# Steady ion flux through a dielectric with a constant source and an absorbing cathode

## Premises and conventions

- The dielectric fills $0\le x\le L$ and is laterally uniform. The metal that supplies the ions is at $x=0$ and the cathode is at $x=L$. These names are kept for either sign of the bias.
- There is one mobile species, of charge $ze$ with $z>0$ and $e$ the elementary charge. Its concentration is $C(x,t)$. The ions form a dilute ideal solution. They are not trapped, created or neutralised inside the film.
- The temperature $T$ and the diffusivity $D$ are constant. The drift velocity is linear in the field, $v=\mu E$, with constant mobility $\mu$.
- $J$ is the particle flux, positive towards the cathode. The ionic current density is $zeJ$.
- The electrostatic potential is $\phi$, and $E=-\partial\phi/\partial x$. The bias $V=\phi(0)-\phi(L)$ is the electrostatic drop across the film, so any contact potential is included in it.
- Constant source: $C(0,t)=C_0$. Absorbing cathode: $C(L,t)=0$.
- In Problems 2 to 5 the field is uniform, $E=V/L$. Problem 6 bounds the change in the steady flux when the charge of the ions bends the potential.

## Problem 1. Flux law and reduced bias

(a) Write the flux as a drift term plus Fick's term, and express $\mu$ through $D$.

(b) For a uniform field, express $vL/D$ through the bias.

**Solution.**

(a) Drift carries $vC$ and diffusion carries $-D\,\partial C/\partial x$:

$$J=vC-D\frac{\partial C}{\partial x}.\tag{1}$$

The constants $\mu$ and $D$ do not depend on the boundary conditions, so their ratio can be fixed in a film that is closed at both ends and in equilibrium. There $J=0$, and dilute ions follow the Boltzmann distribution $C\propto\exp(-ze\phi/k_BT)$. Its gradient is $dC/dx=(zeE/k_BT)\,C$. Insert this in (1):

$$0=\left(\mu-\frac{zeD}{k_BT}\right)EC.$$

This holds for any field, which gives the Nernst–Einstein relation:

$$\mu=\frac{zeD}{k_BT},\qquad v=\frac{zeD}{k_BT}\,E.\tag{2}$$

(b) With $E=V/L$, both $D$ and $L$ cancel:

$$P\equiv\frac{vL}{D}=\frac{zeV}{k_BT}.\tag{3}$$

$P$ is the Péclet number. It is the ratio of the diffusion time $L^2/D$ to the drift time $L/v$. It is also the work done by the field on one ion crossing the film, in units of $k_BT$. Below, *weak field* means $|P|\ll1$ and *strong field* means $P\gg1$. The bias that separates them, $k_BT/ze$, is independent of the thickness.

## Problem 2. Steady flux and profile

Find the steady flux and the steady concentration in a uniform field. Describe the shape of the profile.

**Solution.**

Ions are conserved inside the film, so $\partial C/\partial t=-\partial J/\partial x$. In the steady state $J$ is therefore independent of $x$, and (1) is a first-order equation for $C$ with the unknown constant $J$. Multiply it by the integrating factor $e^{-vx/D}$:

$$\frac{d}{dx}\left(Ce^{-vx/D}\right)=-\frac{J}{D}\,e^{-vx/D}.$$

For $v\ne0$, integrate from $x$ to $L$ and use $C(L)=0$:

$$C(x)=\frac{J}{v}\left[1-e^{-v(L-x)/D}\right].$$

The source condition $C(0)=C_0$ then fixes the flux:

$$\boxed{J=\frac{vC_0}{1-e^{-vL/D}}}\tag{4}$$

Put $\xi=x/L$ and $c=C/C_0$. The steady profile is

$$c_s(\xi)=\frac{1-e^{-P(1-\xi)}}{1-e^{-P}}.\tag{5}$$

In the same variables the flux is a diffusive scale times a function of the reduced bias:

$$J=J_D\,g(P),\qquad J_D=\frac{DC_0}{L},\qquad g(P)=\frac{P}{1-e^{-P}}.\tag{6}$$

The numerator and denominator of $g$ have the same sign, so $g>0$: the net flux points to the cathode for either sign of the bias. For $v=0$, equation (1) gives directly $c_s=1-\xi$ and $J=J_D$, so $g(0)=1$.

The derivatives of the profile are

$$c_s'=-g\,e^{-P(1-\xi)},\qquad c_s''=-Pg\,e^{-P(1-\xi)}.$$

The concentration falls monotonically from source to cathode. For $P>0$ the profile is concave and lies above the straight line $1-\xi$.

## Problem 3. Weak, strong and reversed field

(a) Expand the flux at weak field, and bound the error of the form that is linear in the bias.

(b) Find the strong-field limit and its error.

(c) Compare the fluxes at $+V$ and $-V$.

(d) Is the flux the sum of the two limits?

**Solution.**

(a) Split $g$ into its odd and even parts:

$$g(P)=\frac P2+\frac P2\coth\frac P2.\tag{7}$$

Use the partial-fraction expansion

$$y\coth y=1+\sum_{n=1}^{\infty}\frac{2y^2}{y^2+n^2\pi^2}.$$

For real $y$ each term lies between $0$ and $2y^2/n^2\pi^2$. Since $\sum n^{-2}=\pi^2/6$, the sum lies between $0$ and $y^2/3$, and $y^2/3$ is its leading term at small $y$. With $y=P/2$,

$$g=1+\frac P2+\frac{P^2}{12}+O(P^4),\qquad 0\le g-\left(1+\frac P2\right)\le\frac{P^2}{12}.\tag{8}$$

Hence $J\to DC_0/L$ at weak field, and to first order

$$J\simeq\frac{DC_0}{L}+\frac{vC_0}{2}.$$

The flux does not vanish at zero bias, because source and cathode maintain a concentration difference. For $P\ge0$ we have $g\ge1$, so the relative error of the linear form is at most $P^2/12$. For a tolerance $\eta$, the condition $0\le P\le\sqrt{12\eta}$ is sufficient.

(b) Rearrange (4):

$$\frac{J-vC_0}{J}=e^{-P}.\tag{9}$$

Hence $J\to vC_0$ at strong field. The drift form falls short of $J$ by at most the fraction $\eta$ when $P\ge\ln(1/\eta)$. At a given field this limit does not contain $L$. At a given bias, (6) gives $J\propto1/L$ for every $P$.

(c) From (6), $g(-P)=P/(e^{P}-1)$. Therefore

$$\frac{J(-V)}{J(V)}=e^{-P},\qquad g(P)-g(-P)=P.$$

A strong reverse bias suppresses the flux as $J_D|P|e^{-|P|}$.

(d) No. The sum of the limits is $J_D(1+P)$. By (c), $g(P)=P+g(-P)$. For $P>0$ we have $e^P-1>P$ and so $g(-P)<1$. The sum therefore overestimates the flux at every forward bias.

## Problem 4. Drift share and stored ions

(a) For $P>0$, find the shares of the flux carried by drift and by diffusion at each depth.

(b) Find the number $N$ of ions stored per unit area, and the turnover time $\tau_N=N/J$ in which the cathode absorbs that number.

**Solution.**

(a) Divide each term of (1) by $J$ and use (5) and (6):

$$\frac{vC}{J}=1-e^{-P(1-\xi)},\qquad -\frac{D}{J}\frac{dC}{dx}=e^{-P(1-\xi)}.$$

At the cathode $C=0$, so diffusion carries the whole flux there. The diffusive share decays with distance from the cathode over the length

$$\ell=\frac{D}{v}=\frac LP=\frac{k_BT}{zeE}.$$

At strong field $\ell\ll L$. The concentration then stays close to $C_0$ until it drops to zero in a layer of width about $\ell$. At weak field $\ell\gg L$, and diffusion dominates at every depth.

(b) Integrate (1) across the film, with $N=\int_0^LC\,dx$ and $J$ constant:

$$J=v\,\frac NL+\frac{DC_0}{L}.\tag{10}$$

The diffusive flux averaged over the film is thus $J_D$ at any bias, and its share of the total is $1/g$. Solve (10) for $N$:

$$N=C_0L\,\frac{g-1}{P},\qquad \tau_N=\frac{L^2}{D}\,\frac{P-1+e^{-P}}{P^2}.\tag{11}$$

The limits are:

- Weak field: $N\to C_0L/2$ and $\tau_N\to L^2/2D$.
- Strong field: $N\to C_0L$ and $\tau_N\simeq L/v$.

Equation (10) accounts for the factor $1/2$ in (8). To first order, the field acts on the zero-bias profile, whose mean concentration is $C_0/2$.

## Problem 5. Approach to the steady state

The film is empty until source and bias are switched on at $t=0$.

(a) Find the flux $J_L(t)$ into the cathode.

(b) Find the slowest relaxation time, and the time at which $J_L$ has come within a small fraction $\eta$ of (4).

(c) Show how $D$ and $C_0$ can be obtained separately from the flux.

**Solution.**

(a) Put $\theta=Dt/L^2$, and let primes denote $\partial/\partial\xi$. Conservation of ions and (1) give

$$\frac{\partial c}{\partial\theta}=c''-Pc'.$$

Write $c=c_s+e^{P\xi/2}w$. The factor $e^{P\xi/2}$ removes the first derivative:

$$\frac{\partial w}{\partial\theta}=w''-\frac{P^2}{4}\,w,\qquad w(0,\theta)=w(1,\theta)=0.$$

Separation of variables gives

$$w=\sum_{n=1}^\infty b_n\sin(n\pi\xi)\,e^{-\lambda_n\theta},\qquad\lambda_n=n^2\pi^2+\frac{P^2}{4}.$$

Every $\lambda_n$ is positive, so the concentration tends to (5). The empty film at $\theta=0$ requires

$$w(\xi,0)=-e^{-P\xi/2}c_s=-\frac{\sinh[P(1-\xi)/2]}{\sinh(P/2)}.$$

Two integrations by parts give the Fourier coefficients:

$$b_n=2\int_0^1w(\xi,0)\sin(n\pi\xi)\,d\xi=-\frac{2n\pi}{\lambda_n}.$$

At the cathode the drift term vanishes, so $J_L=-J_D\,c'(1,\theta)$. With $\cos n\pi=(-1)^n$, for $t>0$,

$$J_L=J_D\left[g+2e^{P/2}\sum_{n=1}^\infty(-1)^n\frac{n^2\pi^2}{\lambda_n}\,e^{-\lambda_n\theta}\right].\tag{12}$$

(b) The term $n=1$ decays most slowly. It is negative, so at late times $J_L$ approaches $J$ from below. Since $\lambda_{n+1}>\lambda_n$, each term of the sum is in magnitude at most $4e^{-3\pi^2\theta}$ times the one before. When this factor is below one, the terms alternate and decrease, so the rest of the sum is at most this fraction of the first term. Provided $4e^{-3\pi^2Dt_\eta/L^2}\ll1$, keep the first term alone and set $1-J_L/J=\eta$:

$$\tau_1=\frac{L^2}{D\lambda_1},\qquad t_\eta=\tau_1\ln\frac{2\pi^2e^{P/2}}{\eta\,\lambda_1\,g}.\tag{13}$$

Since $\lambda_1=\pi^2+P^2/4$, the time $\tau_1$ is longest at zero bias, where it equals $L^2/\pi^2D$. A weak field changes $\tau_1$ at second order in $P$, whereas it changes $J$ at first order.

(c) Let $L$, $z$, $V$ and $T$ be known, and with them $P$. By (6) the steady flux fixes the product $DC_0$. The time $\tau_1$ does not contain $C_0$. The two together give

$$D=\frac{L^2}{\lambda_1\tau_1},\qquad C_0=\frac{JL}{Dg}.$$

## Problem 6. When is the field uniform enough?

Let the film have a constant permittivity $\varepsilon=\varepsilon_r\varepsilon_0$, and let the mobile ions be its whole space charge. Bound the steady flux $J_{\rm sc}$ in the self-consistent field against the value $J$ from (4) at the same bias.

**Solution.**

*Step 1: flux in any potential.* Define the reduced potential energy $u(x)=ze[\phi(x)-\phi(0)]/k_BT$. By (2), $v=-D\,du/dx$, and (1) becomes

$$J_{\rm sc}=-De^{-u}\frac{d}{dx}\left(Ce^{u}\right).$$

Integrate with the two boundary conditions:

$$J_{\rm sc}=\frac{DC_0}{\int_0^Le^{u}\,dx},\qquad C(x)=\frac{J_{\rm sc}}{D}\,e^{-u(x)}\int_x^Le^{u(x')}\,dx'.\tag{14}$$

Hence $J_{\rm sc}>0$, and $C>0$ for $x<L$. The uniform field has $u=-P\xi$, for which (14) returns (4).

*Step 2: the concentration does not exceed $C_0$.* Gauss's law reads $\varepsilon\,dE/dx=zeC$, so $dv/dx>0$ inside the film. Differentiate (1) at constant flux:

$$D\frac{d^2C}{dx^2}=C\frac{dv}{dx}+v\frac{dC}{dx}.$$

At an interior maximum of $C$ the left side would be zero or negative, while the right side would be positive. There is thus no interior maximum, and $0\le c\le1$.

*Step 3: the potential of the ions.* Write $u=-P\xi+\chi(\xi)$. The bias is fixed, so $\chi(0)=\chi(1)=0$. Poisson's equation becomes

$$\chi''=-\kappa c,\qquad\kappa=\frac{z^2e^2C_0L^2}{\varepsilon k_BT}.$$

Its solution is

$$\chi(\xi)=\kappa\left[(1-\xi)\int_0^\xi\zeta\,c(\zeta)\,d\zeta+\xi\int_\xi^1(1-\zeta)\,c(\zeta)\,d\zeta\right].$$

Both weights are non-negative. Replacing $c$ by $0$ and by $1$ therefore gives

$$0\le\chi\le\frac\kappa2\,\xi(1-\xi)\le\frac\kappa8.$$

*Step 4: the bound.* The integrand in (14) is that of the uniform field multiplied by $e^{\chi}$, which lies between $1$ and $e^{\kappa/8}$. So

$$e^{-\delta}J\le J_{\rm sc}\le J,\qquad\delta=\frac\kappa8=\frac{z^2e^2C_0L^2}{8\varepsilon k_BT}.\tag{15}$$

The ions' own charge lowers the flux by at most the fraction $1-e^{-\delta}$. The condition $\delta\ll1$ is sufficient for the use of (4). It contains neither $V$ nor $D$, so it covers zero bias as well.

## Problem 7. Ag⁺ in a silica film at low bias

A silver electrode supplies Ag⁺ ($z=1$) to a silica film of thickness $L=$ 50 nm at $T=$ 400 K. The bias is $V=$ 20 mV. Treat the film as a model oxide that obeys the premises above, with three assumed parameters:

- diffusivity $D=$ 1.0 × 10⁻¹⁴ cm²/s;
- source concentration $C_0=$ 1.0 × 10¹⁵ cm⁻³;
- relative permittivity $\varepsilon_r=$ 4.

Results that rest on these values belong to the model and are not data on silica.

(a) Find the reduced bias, the steady flux and the ionic current density.

(b) Compare the limiting forms with (4). Find the bias ranges in which the linear form and the drift form meet a tolerance $\eta=$ 1 %.

(c) Find the stored ions and the time to reach the steady flux within $\eta$.

(d) Bound the effect of space charge.

**Solution.**

(a) The thermal voltage is $k_BT/e=$ 34.5 mV, so (3) gives $P=$ 0.580. The bias is below the thermal voltage. The field is $E=$ 4000 V/cm, and (2) gives $v=$ 0.0116 nm/s.

The diffusive scale is $J_D=DC_0/L=$ 2.00 × 10⁶ cm⁻² s⁻¹, and the bias multiplies it by $g=$ 1.32. The steady flux (4) is

$J=$ 2.64 × 10⁶ cm⁻² s⁻¹.

It carries the ionic current density $eJ=$ 4.22 × 10⁻¹³ A/cm². The factor $g$ is set by $V/T$ and $z$, so it is independent of the three assumed parameters.

(b) At this bias:

- The zero-field form $DC_0/L$ is low by 24.1 %.
- The drift form $vC_0$ is low by 56.0 %, from (9).
- The linear form $J_D(1+P/2)$ is low by 2.12 %, within the bound of 2.81 % from (8).

The table repeats the comparison at other biases. Its last three columns give each form divided by $J$.

| $V$ (mV) | $P$ | $J$ (cm⁻² s⁻¹) | zero-field | linear | drift |
|---|---|---|---|---|---|
| 5 | 0.145 | 2.15 × 10⁶ | 0.931 | 0.998 | 0.135 |
| 20 | 0.580 | 2.64 × 10⁶ | 0.759 | 0.979 | 0.440 |
| 60 | 1.74 | 4.22 × 10⁶ | 0.474 | 0.886 | 0.825 |
| 200 | 5.80 | 1.16 × 10⁷ | 0.172 | 0.670 | 0.997 |

By Problem 3, the linear form is sure to meet the tolerance from zero bias up to $(k_BT/e)\sqrt{12\eta}=$ 11.9 mV. The drift form meets it from $(k_BT/e)\ln(1/\eta)=$ 159 mV upwards. At 20 mV all three forms miss the tolerance.

How does the flux pass from the diffusive to the drift limit as the bias grows? The figure shows (4) and the three forms on logarithmic axes for the model film, with $L=$ 50 nm, $T=$ 400 K and the assumed $D$ and $C_0$ held fixed. The flux starts near $DC_0/L$, follows the linear form within 1 % up to the mark at 11.9 mV, and bends smoothly towards $vC_0$, which it meets within the same tolerance from the mark at 159 mV upwards.

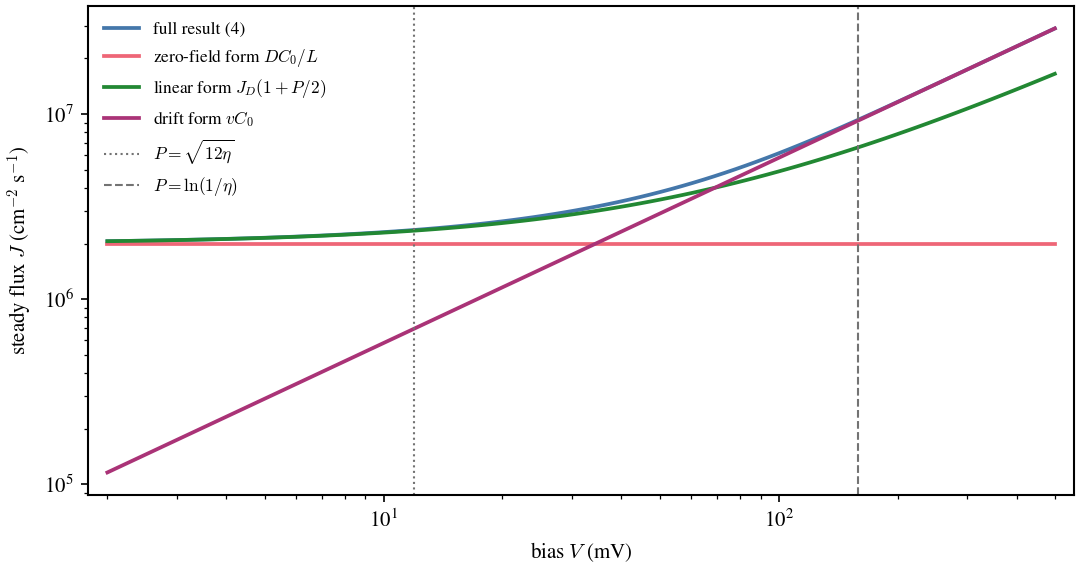

(c) The length $\ell=L/P=$ 86.2 nm exceeds the thickness. Averaged over the film, diffusion carries the share $1/g=$ 75.9 % of the flux, which is more than half.

From (11), the film holds $N=$ 2.74 × 10⁹ ions per cm², a mean concentration of 0.548 $C_0$. The turnover time is $\tau_N=$ 1040 s.

The diffusion time is $L^2/D=$ 2500 s. Equation (13) gives $\tau_1=$ 251 s and $t_\eta=$ 1330 s. Solving $1-J_L/J=\eta$ with eight terms of (12) gives 1330 s, which confirms the one-term form at this tolerance.

(d) Equation (15) gives $\delta=$ 0.0410. Space charge lowers the steady flux by at most 4.02 %, and the same bound holds for every row of the table.

At zero bias the self-consistent flux is at most $J_D$. The bias of 20 mV therefore raises it by a factor of at least $g\,e^{-\delta}=$ 1.27. With space charge included, the steady Ag⁺ flux through the model film lies between 2.53 × 10⁶ and 2.64 × 10⁶ cm⁻² s⁻¹.